\section*{Shoulder erosion of a self-aligned contact cap: solution key}

\subsection*{Problem}

A contact hole is etched beside a gate. The gate carries a nitride cap on top and a nitride spacer on its side, and the hole exposes the shoulder that cap and spacer form together. Find the profile of the eroded shoulder, the thickness of cap left above the gate, and the etch time that leaves a required reserve.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The profile is uniform along the gate. $X$ is the distance inward from the outer vertical face of the spacer, and $z$ points upward from the original top surface. The surface is $z=h(X,t)$ and its slope is $q=\partial h/\partial X$.
\item Cap and spacer are one homogeneous nitride body. At $t=0$ it fills $X>0$, $z<0$. In the model it extends without bound inward and downward, and its top and side are exposed from $t=0$ on.
\item The etch speed depends on the local slope alone. $V(q)\ge 0$ is the downward speed of the surface measured along $z$, and it is continuous for $q\ge 0$.
\item A vertical facet has zero lateral speed, which is expressed by
\begin{equation}
\lim_{q\to\infty}\frac{V(q)}{q}=0 .
\label{side}
\end{equation}
\item At edges, where $h$ has no derivative, the evolution law is read in the viscosity sense defined in part (b). A vertical side is the limit of sides with finite slope $K$ as $K\to\infty$.
\end{enumerate}

Premise 4 has this meaning. A plane facet $z=qX-V(q)t$ meets a fixed height $z$ at $X=[z+V(q)t]/q$, so it moves inward at the lateral speed $V(q)/q$. Equation (\ref{side}) lets this speed vanish as the facet becomes vertical.

\subsection*{(a) Evolution law and plane facets [3 marks]}

In a time $dt$ a surface element of slope $q$ sinks by $V(q)\,dt$ at fixed $X$. Hence
\begin{equation}
\frac{\partial h}{\partial t}+V\!\left(\frac{\partial h}{\partial X}\right)=0 .
\label{law}
\end{equation}
For constant $q$ the plane
\begin{equation}
\ell_q(X,t)=qX-V(q)t
\label{plane}
\end{equation}
has $\partial\ell_q/\partial X=q$ and $\partial\ell_q/\partial t=-V(q)$, so it solves (\ref{law}).

The vertical speed follows from the speed $R(\theta)$ along the surface normal, where $q=\tan\theta$. A plane that advances by $R\,dt$ along its normal sinks by $R\,dt/\cos\theta$ along $z$. Therefore
\begin{equation}
V(q)=\frac{R(\theta)}{\cos\theta}=R(\theta)\sqrt{1+q^2}.
\label{normal}
\end{equation}

\subsection*{(b) The envelope for a steep side [7 marks]}

Replace the vertical side by one of finite slope $K>0$. The initial profile is then
\begin{equation}
h_K(X,0)=\min(0,KX),\qquad -\infty<X<\infty .
\label{init}
\end{equation}
The claim is that the evolved profile equals
\begin{equation}
E_K(X,t)=\min_{0\le q\le K}\,[\,qX-V(q)t\,].
\label{EK}
\end{equation}
The minimum exists because $V$ is continuous on the closed interval $[0,K]$. For negative slopes set $V(q)=V(0)$, so that (\ref{law}) is defined for every real slope.

\textbf{Initial values.} At $t=0$ the bracket is $qX$. Its minimum is $0$, at $q=0$, for $X\ge0$, and $KX$, at $q=K$, for $X<0$. This is (\ref{init}).

\textbf{Regularity.} As a minimum of functions that are linear in $(X,t)$, $E_K$ is concave in $(X,t)$. Each of these functions has an $X$-slope between $0$ and $K$ and a $t$-slope of magnitude at most $\max_{[0,K]}V$. Hence $E_K$ is nondecreasing in $X$ and Lipschitz continuous in both variables.

\textbf{Definition.} A continuous function $E$ is a viscosity solution of (\ref{law}) if two conditions hold at every point $P=(X_0,t_0)$ with $t_0>0$, for every smooth $\varphi$ with $\varphi(P)=E(P)$:
\begin{itemize}
\item if $\varphi\le E$ near $P$, then $\varphi_t+V(\varphi_X)\ge0$ at $P$;
\item if $\varphi\ge E$ near $P$, then $\varphi_t+V(\varphi_X)\le0$ at $P$.
\end{itemize}

\textbf{Contact from below.} Let $\varphi\le E_K$ near $P$, with equality at $P$, and let $q_*$ attain the minimum (\ref{EK}) at $P$. Then $\ell_{q_*}\ge E_K\ge\varphi$ near $P$, with equality at $P$. The smooth function $\ell_{q_*}-\varphi$ has a local minimum there, so the first derivatives agree: $\varphi_X=q_*$ and $\varphi_t=-V(q_*)$. Thus $\varphi_t+V(\varphi_X)=0$, and the first condition holds.

\textbf{Contact from above.} Let $\varphi\ge E_K$ near $P$, with equality at $P$, and write $p=\varphi_X(P)$, $a=\varphi_t(P)$. Since $E_K$ is nondecreasing in $X$ with slope at most $K$, comparison of $\varphi$ with $E_K$ at $X_0\pm\delta$ for small $\delta>0$ gives $0\le p\le K$.

Next, follow the straight segment from $P$ to the original corner $(0,0)$. For small $\varepsilon>0$ concavity gives
\begin{equation}
E_K(0,0)-E_K(P)\le\frac{E_K\big((1-\varepsilon)P\big)-E_K(P)}{\varepsilon}
\le\frac{\varphi\big((1-\varepsilon)P\big)-\varphi(P)}{\varepsilon}.
\label{conc}
\end{equation}
The last quotient tends to $-pX_0-at_0$ as $\varepsilon\to0$. With $E_K(0,0)=0$ this yields
\begin{equation}
0\le E_K(P)-pX_0-at_0 .
\label{above1}
\end{equation}
Since $p$ lies in $[0,K]$, it is admitted in (\ref{EK}), so $E_K(P)\le pX_0-V(p)t_0$. Inserting this in (\ref{above1}) gives
\begin{equation}
0\le-\,[\,a+V(p)\,]\,t_0 ,
\label{above2}
\end{equation}
and division by $t_0>0$ gives $a+V(p)\le0$. The second condition holds.

\textbf{Uniqueness.} By the comparison theorem for Hamilton--Jacobi equations with continuous $V$, two Lipschitz continuous viscosity solutions of (\ref{law}) on the whole line that agree at $t=0$ agree at all later times. Hence $h_K=E_K$.

\subsection*{(c) The vertical side [3 marks]}

Fix $X>0$ and $t>0$. By (\ref{side}) there is a slope $Q$ such that $V(q)t\le qX/2$ for all $q\ge Q$. For these slopes
\begin{equation}
qX-V(q)t\ge \frac{qX}{2}\ge0\ge -V(0)t .
\label{large}
\end{equation}
The right-hand side is the bracket at $q=0$. Slopes beyond $Q$ therefore cannot lower the minimum, and $E_K(X,t)$ no longer changes once $K\ge Q$. The limit $K\to\infty$ gives
\begin{equation}
\boxed{\,h(X,t)=\min_{q\ge0}\,[\,qX-V(q)t\,],\qquad X>0\,}
\label{result}
\end{equation}
and the minimum is attained.

For $X<0$ the choice $q=K$ gives $E_K\le KX-V(K)t\le KX$, which tends to $-\infty$. No material stands outside $X=0$, while $h$ is finite for every $X>0$. If $V$ is bounded, (\ref{result}) gives $h\ge-t\,\sup V$ for $X>0$, so the side stays at $X=0$ at all depths below $z=-t\,\sup V$.

\textbf{Check with a smooth speed law.} Take $V(q)=b+2c\sqrt q$ with $b,c>0$, which satisfies (\ref{side}). The bracket in (\ref{result}) is convex in $q$, and its derivative $X-ct/\sqrt q$ vanishes at $\sqrt q=ct/X$. Thus
\begin{equation}
h=-bt-\frac{c^2t^2}{X},\qquad
\frac{\partial h}{\partial X}=\frac{c^2t^2}{X^2},\qquad
\frac{\partial h}{\partial t}=-b-\frac{2c^2t}{X}.
\label{smooth}
\end{equation}
Since $V(\partial h/\partial X)=b+2c^2t/X$, equation (\ref{law}) is satisfied.

\subsection*{(d) Which facets shape the shoulder [4 marks]}

Let $q_1<p<q_2$ and write $p=(1-\lambda)q_1+\lambda q_2$ with $0<\lambda<1$. Suppose that $V(p)$ lies below the chord of $V$ between $q_1$ and $q_2$:
\begin{equation}
V(p)<(1-\lambda)V(q_1)+\lambda V(q_2).
\label{chord}
\end{equation}
Then for $t>0$
\begin{equation}
\ell_p>(1-\lambda)\,\ell_{q_1}+\lambda\,\ell_{q_2}\ge\min(\ell_{q_1},\ell_{q_2}),
\label{absent}
\end{equation}
so slope $p$ never attains the minimum. A slope is thus excluded when its vertical speed falls below such a chord.

Now let one facet of slope $m>0$ be fast. Write $V_0=V(0)$ and $V_m=V(m)>V_0$, and assume
\begin{equation}
V(q)\le V_0+(V_m-V_0)\frac{q}{m}\quad(0\le q\le m),\qquad
V(q)\le V_m\quad(q\ge m).
\label{cond}
\end{equation}
For $0\le q\le m$ the first inequality gives
\begin{equation}
qX-V(q)t\ge\Big(1-\frac qm\Big)(-V_0t)+\frac qm\,(mX-V_mt)
\ge\min(-V_0t,\;mX-V_mt).
\label{low}
\end{equation}
For $q\ge m$ and $X>0$ the second inequality gives $qX-V(q)t\ge mX-V_mt$. The two bounding values are themselves attained, at $q=0$ and $q=m$. Hence
\begin{equation}
h(X,t)=\min(-V_0t,\;mX-V_mt),\qquad X>0 .
\label{facet}
\end{equation}
The shoulder is a straight facet joined to a flat top. The two parts meet where $mX-V_mt=-V_0t$, so the facet has the horizontal width
\begin{equation}
w(t)=\frac{(V_m-V_0)\,t}{m}.
\label{width}
\end{equation}
The cross-section removed in addition to uniform thinning is the triangle
\begin{equation}
A(t)=\int_0^{w}\big[-V_0t-(mX-V_mt)\big]\,dX=\frac{(V_m-V_0)^2t^2}{2m}.
\label{area}
\end{equation}
By (\ref{normal}), the condition $V_m>V_0$ reads $R(\theta)>R(0)\cos\theta$ with $m=\tan\theta$. Under (\ref{cond}), a facet whose normal speed lies between $R(0)\cos\theta$ and $R(0)$ therefore still cuts the shoulder, although it is slower along its normal than the top.

\subsection*{(e) Cap left above the gate [4 marks]}

The spacer has width $s$, so the gate occupies $X\ge s$, and its upper face lies at $z=-H$, where $H$ is the initial cap thickness. As long as the gate is covered, the cap left above it is $H+h(X,t)$. Every bracket in (\ref{result}) is nondecreasing in $X$, and so is $h$. The cap is therefore thinnest at the gate corner $X=s$, where (\ref{facet}) gives
\begin{equation}
c(t)=H+h(s,t)=\min(H-V_0t,\;H+ms-V_mt).
\label{cap}
\end{equation}
The second entry is the smaller one after the facet has reached the corner, which happens when $w(t)=s$:
\begin{equation}
t_s=\frac{ms}{V_m-V_0}.
\label{reach}
\end{equation}
Let $c_r$ be the required reserve, with $0\le c_r<H$. Both entries of (\ref{cap}) must be at least $c_r$. Solving each for $t$ gives the longest permitted etch time
\begin{equation}
t_r=\min\left(\frac{H-c_r}{V_0},\;\frac{H+ms-c_r}{V_m}\right).
\label{time}
\end{equation}
For $c_r=0$ this is the time at which the gate is first exposed.

\subsection*{(f) Numerical illustration [4 marks]}

Consider a model silicon nitride cap in a fluorocarbon plasma with a fast facet at 45$^\circ$, so that $m=\tan\theta=1$. The geometry is $H=$ 30 nm and $s=$ 6 nm, the exposure lasts $t=$ 40 s, and the required reserve is $c_r=$ 10 nm. The speed of the flat top, $V_0=$ 0.15 nm/s, and the normal speed of the facet, $R_f=$ 0.25 nm/s, are assumed. The results below belong to this model.

The assumed dependence on slope is
\begin{equation}
V(q)=V_0+(V_1-V_0)\,f(q),\qquad
f(q)=\begin{cases}q^2,&0\le q\le1,\\ q^{-2},&q\ge1.\end{cases}
\label{model}
\end{equation}
This function is continuous and bounded, so (\ref{side}) holds. Since $q^2\le q$ on $[0,1]$ and $q^{-2}\le1$ for $q\ge1$, condition (\ref{cond}) holds with $m=1$ when $V_1>V_0$.

\textbf{Facet speed.} Equation (\ref{normal}) gives $V_1=\sqrt2\,R_f=$ 0.354 nm/s. This exceeds $V_0$, so (\ref{facet}) applies.

\textbf{Facet width.} Equation (\ref{width}) gives $w=$ 8.14 nm. This exceeds the spacer width, so the facet extends over the gate. By (\ref{reach}) it reached the gate corner at $t_s=$ 29.5 s. The additional cross-section removed is $A=$ 33.1 nm$^2$ by (\ref{area}).

\textbf{Cap left.} The two entries of (\ref{cap}) and the resulting minimum are

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value (nm)\\
\hline
Flat top, $H-V_0t$ & 24\\
Facet at the gate corner, $H+s-V_1t$ & 21.9\\
Thinnest cap, $c(t)$ & 21.9\\
\hline
\end{tabular}
\end{center}

The thinnest cap exceeds the required reserve.

\textbf{Permitted time.} The flat top alone would permit $(H-c_r)/V_0=$ 133 s. The facet permits $(H+s-c_r)/V_1=$ 73.5 s. The smaller value is set by the facet, so (\ref{time}) gives
\begin{equation}
t_r=\frac{H+s-c_r}{V_1},
\label{final}
\end{equation}
that is, a longest permitted etch time of 73.5 s for this model cap.

The etch time $t$ is varied in the figure, which shows the cap left at the gate corner, $c(t)$, and under the flat top, $H-V_0t$, with $H=$ 30 nm, $s=$ 6 nm, $V_0=$ 0.15 nm/s, $R_f=$ 0.25 nm/s and the facet angle of 45$^\circ$ held fixed. The two curves coincide until the facet reaches the corner at $t_s=$ 29.5 s. From then on the corner thins faster, and it meets the reserve $c_r=$ 10 nm at $t_r=$ 73.5 s, while the flat top is still above it.

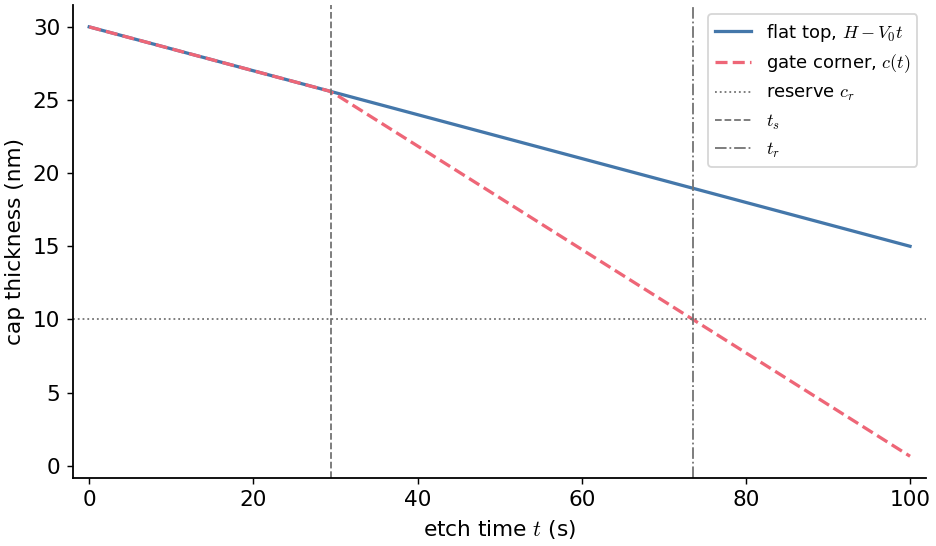

